Dear colleague,

Two dots per cell are enough to show why your exciton chain has no effective mass at $k=0$. Take an infinite row of identical semiconductor quantum dots with spacing $a$. Each has one transition, with its dipole perpendicular to the row and parallel to the others. I treat one excitation with unretarded point-dipole coupling $J/|n|^3$, $J>0$, between dots $n$ spacings apart, and count energies from that of a single dot. With $\theta=|k|a$,

$$E(\theta)=2J\sum_{n\ge1}\frac{\cos n\theta}{n^3}.$$

**The two-dot cell.** Write the amplitudes as $e^{in\theta}u_n$, with $u_n$ repeating every two dots. All couplings then fold into

$$H=\begin{pmatrix}A&B\\B&A\end{pmatrix},$$

where $A$ collects the even $n$ of the sum above and $B$ the odd $n$. The eigenvalues are $A+B=E(\theta)$ and $A-B=E(\theta+\pi)$.

At $\theta=0$, $A=\zeta(3)J/4$ and $B=7\zeta(3)J/4$, so

$$E(0)=2\zeta(3)J=2.404\,J,\qquad E(\pi)=-\tfrac32\zeta(3)J=−1.803\,J.$$

For an assumed $J=0.3$ meV these are 0.721 meV and −0.541 meV.

**The missing mass.** Since $A=E(2\theta)/8$, the trace of $H$ gives

$$E(\theta)+E(\theta+\pi)=\tfrac14E(2\theta).$$

Define $D(\theta)=[E(0)-E(\theta)]/\theta^2$, which would tend to a constant if the band were parabolic. Subtracting the trace relation from its value at $\theta=0$ gives

$$D(\theta)=D(2\theta)+\frac{E(\pi+\theta)-E(\pi)}{\theta^2}.$$

For $0<\theta<2\pi$ the standard Fourier series of the logarithm gives

$$E''(\theta)=-2J\sum_{n\ge1}\frac{\cos n\theta}{n}=2J\ln\!\left(2\sin\frac{\theta}{2}\right).$$

Hence $E''(\pi)=2J\ln2$, and the last term in $D(\theta)$ tends to $J\ln2$. Each halving of a small $k$ therefore adds $J\ln 2$ to $D$, which grows without bound.

In numbers, $D=3.110\,J$ at $\theta=0.2$ and $3.803\,J$ at half that value. The step is $0.693\,J$, against $J\ln2=0.693\,J$.

**The general statement.** Near $\theta=0$, $E''=2J\ln\theta+O(\theta^2)$. Integrating twice with $E'(0)=0$ gives

$$E(k)=2J\left[\zeta(3)+\frac{(ka)^2}{2}\left(\ln|ka|-\frac32\right)\right]+O\big((ka)^4\big).$$

Thus $D\to J(\tfrac32-\ln\theta)$, which rises by $J\ln2$ per halving, as the two-dot cell requires. The curvature diverges, so no finite effective mass exists at $k=0$.

Does $D$ level off at small $k$, as it would for a parabolic band? The plot shows $D/J$ against $\theta$ on a logarithmic axis, once for the full sum and once for its $n=1$ term alone. With nearest neighbours only, the curve flattens at 1, whereas the full sum keeps climbing along a nearly straight line as $\theta$ decreases.

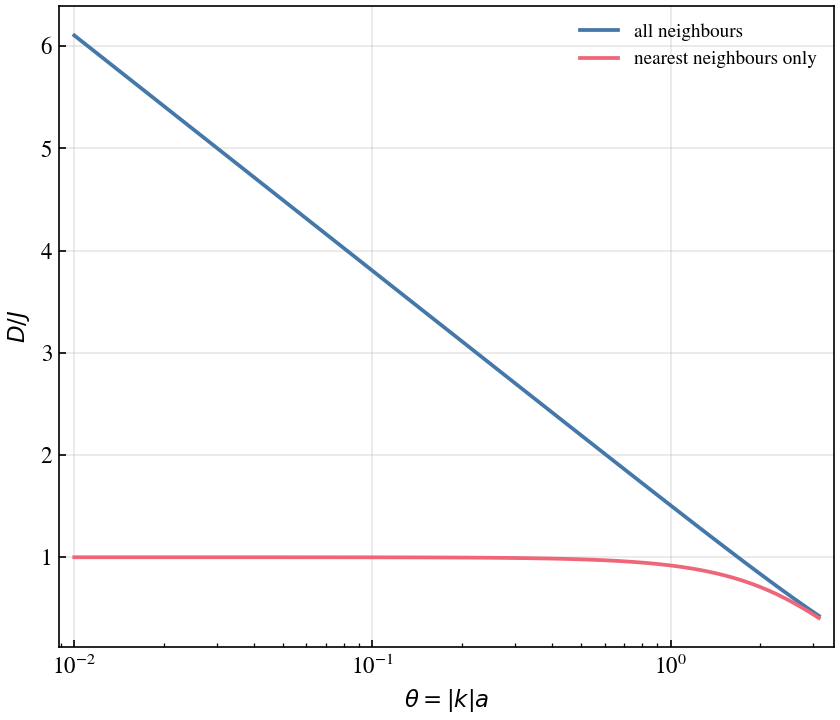

The two energies found above are the band edges. $E'$ vanishes at $0$ and $\pi$, while $E''$ is negative below $\theta=\pi/3$ and positive above it, so $E$ falls all the way from $0$ to $\pi$.

**A planar array.** Put the dots on a square lattice with dipoles normal to the plane. As $k\to0$, the lattice sum in the scaled variable $x=|k|R$ becomes an integral:

$$E(0)-E(\mathbf k)\to Ja\int\! d^2R\,\frac{1-\cos\mathbf k\cdot\mathbf R}{R^3}=2\pi J|k|a\int_0^\infty\!\frac{1-J_0(x)}{x^2}\,dx=2\pi J|k|a,$$

where $J_0$ is the Bessel function. The leading term is now linear in $|k|$, and the band has a cusp at $k=0$.